Lecturer: These data are made for the exercise. Ag⁺ ions cross two identical model silica films of thickness L = 50 nm at T = 600 K. The potential of the source face minus that of the exit is +V in one run and −V in the other, with V = 20 mV. The dose Q counts the ions per area that have left by time t. It is read at t₁ = 2000 s and t₂ = 4000 s.

Run at +V: Q₁ = 2.52 × 10⁹ cm⁻², Q₂ = 5.89 × 10⁹ cm⁻²
Run at −V: Q₁ = 1.73 × 10⁹ cm⁻², Q₂ = 3.97 × 10⁹ cm⁻²

Each dose has an independent relative standard error ε = 1%, rounding included. Take the other data as error-free. Find the model's diffusion coefficient D, drift velocity v and source concentration c₀.

Student: I would extend the line through the readings to zero dose and call the intercept the transit time L/v.

Lecturer: That drops diffusion. Assume constant D and v, no traps, and ions too dilute to disturb the uniform field. With x running from source to exit, the flux is vc − D ∂c/∂x, so the concentration obeys

∂c/∂t = D ∂²c/∂x² − v ∂c/∂x.

The source is constant, c(0,t) = c₀, the exit absorbs, c(L,t) = 0, and the film starts clean. The Laplace transform in time, with variable s, is then

ĉ = (c₀/s) exp(vx/(2D)) sinh[q(L − x)]/sinh(qL), q² = v²/(4D²) + s/D.

Put p = vL/(2D). Dividing the transformed exit flux by s gives the transformed dose G(s)/s², where

G(s) = Dc₀ exp(p) q/sinh(qL).

The double pole at s = 0 yields the long-time line Q = G(0)t + G′(0) = J(t − t_lag). There q = v/(2D) and dq/ds = 1/v, so

J = (Dc₀/L) exp(p) p/sinh p,

t_lag = −G′(0)/G(0) = (L/v) coth(vL/(2D)) − 2D/v².

Equivalently, t_lag = L²g(p)/(2D), with g(p) = (coth p − 1/p)/p.

Student: But both terms of your lag diverge at zero bias.

Lecturer: The divergences cancel. Inserting coth p = 1/p + p/3 − p³/45 + … gives

t_lag = [L²/(6D)](1 − p²/15 + …).

Your L/v is the opposite limit, large positive p, where pg tends to 1.

Student: Then the lag is even in p and has no first-order response to drift. How can I get v?

Lecturer: From the slopes. Assume that the runs share D and c₀ and have opposite velocities, and let p and v now refer to +V. Then J₊/J₋ = exp(2p). With Δt = t₂ − t₁, each run gives J = (Q₂ − Q₁)/Δt and t_lag = t₁ − Q₁/J:

Run at +V: J₊ = 1.68 × 10⁶ cm⁻² s⁻¹, t_lag = 504 s
Run at −V: J₋ = 1.12 × 10⁶ cm⁻² s⁻¹, t_lag = 455 s

Using the mean lag τ = 480 s,

p = ½ ln(J₊/J₋) = 0.204,
D = L²g(p)/(2τ) = 8.7 × 10⁻¹⁵ cm²/s,
v = 2Dp/L = 7.1 × 10⁻¹⁰ cm/s,
c₀ = (L/D) √(J₊J₋) (sinh p)/p = 8.0 × 10¹⁴ cm⁻³.

Your transit time L/v is 15 times the lag, whereas L²/(6D) exceeds the lag by 0.28%.

Student: Your model demands equal lags, and those two differ.

Lecturer: Then propagate the errors. Let a run's readings have relative errors η₁ and η₂, and write aᵢ = tᵢ − t_lag, so that Qᵢ = Jaᵢ. Differentiating the slope and intercept gives, to first order,

δJ/J = (a₂η₂ − a₁η₁)/Δt,
δt_lag = a₁a₂(η₂ − η₁)/Δt.

Evaluate the aᵢ at t_lag = τ in both runs and add the four independent contributions in quadrature. The standard errors are

σ_τ = εa₁a₂/Δt = 27 s,
σ_p = ε √[(a₁² + a₂²)/2]/Δt = 0.014.

The difference of the lags has standard error 2σ_τ = 54 s, which covers the 49 s we found.

Student: Slope and lag come from the same readings. You can't treat them as independent.

Lecturer: Within a run I can't. But δp is a difference between the runs and δτ is a sum, so with equal weights in both runs they are uncorrelated. Writing w = g′(p)/g(p), we have δD/D = w δp − δτ/τ and δv/v = δD/D + δp/p. Hence

(σ_D/D)² = (σ_τ/τ)² + w²σ_p²,
(σ_v/v)² = (σ_τ/τ)² + (w + 1/p)²σ_p².

Your correlation enters c₀. Its relative error is (pg − w)δp plus the mean over both runs of

δJ/J + δt_lag/τ = (a₂t₁η₂ − a₁t₂η₁)/(τΔt).

Therefore

(σ_c₀/c₀)² = ε²(a₂²t₁² + a₁²t₂²)/(2τ²Δt²) + (pg − w)²σ_p².

The relative errors are 5.6% for D, 8.6% for v and 6.9% for c₀. A calibration factor common to all four doses rescales c₀ and cancels from p, τ, D and v.

Student: Nothing so far used the charge of Ag⁺.

Lecturer: So it provides a check. For dilute ions of charge ze, the Einstein relation gives v = zeDV/(k_B TL). Thus z = 2k_B Tp/(eV) = 1.06 ± 0.07, within one standard error of 1.

Student: I still doubt that t₁ lies on the long-time line. Why not read later?

Lecturer: The remaining poles, at qL = inπ, add to that line

2c₀L exp(p) Σ (−1)ⁿ⁺¹ (n²π²/λₙ²) exp(−λₙDt/L²),

where λₙ = n²π² + p² and n = 1, 2, …. For |p| < π the terms alternate and shrink, so the first bounds the sum. With our inferred parameters it is 0.04% of the line's value at t₁ in either run, less than a tenth of ε. Doubling both reading times at the same ε would shrink this remainder but raise σ_τ from 27 s to 66 s, making D less certain.

Compare the full dose, remaining poles included, with the long-time line J(t − τ), both plotted against time for each run with our inferred D, v and c₀. The two lines differ in slope but cross zero at the same lag, τ = 480 s. The full doses rise smoothly from zero and have joined their lines before the first readings at t₁ = 2000 s.

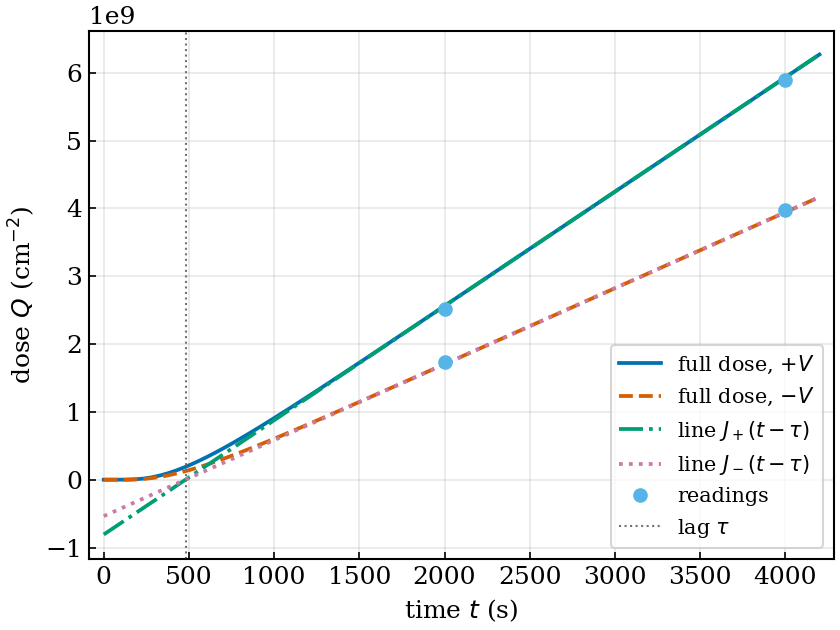

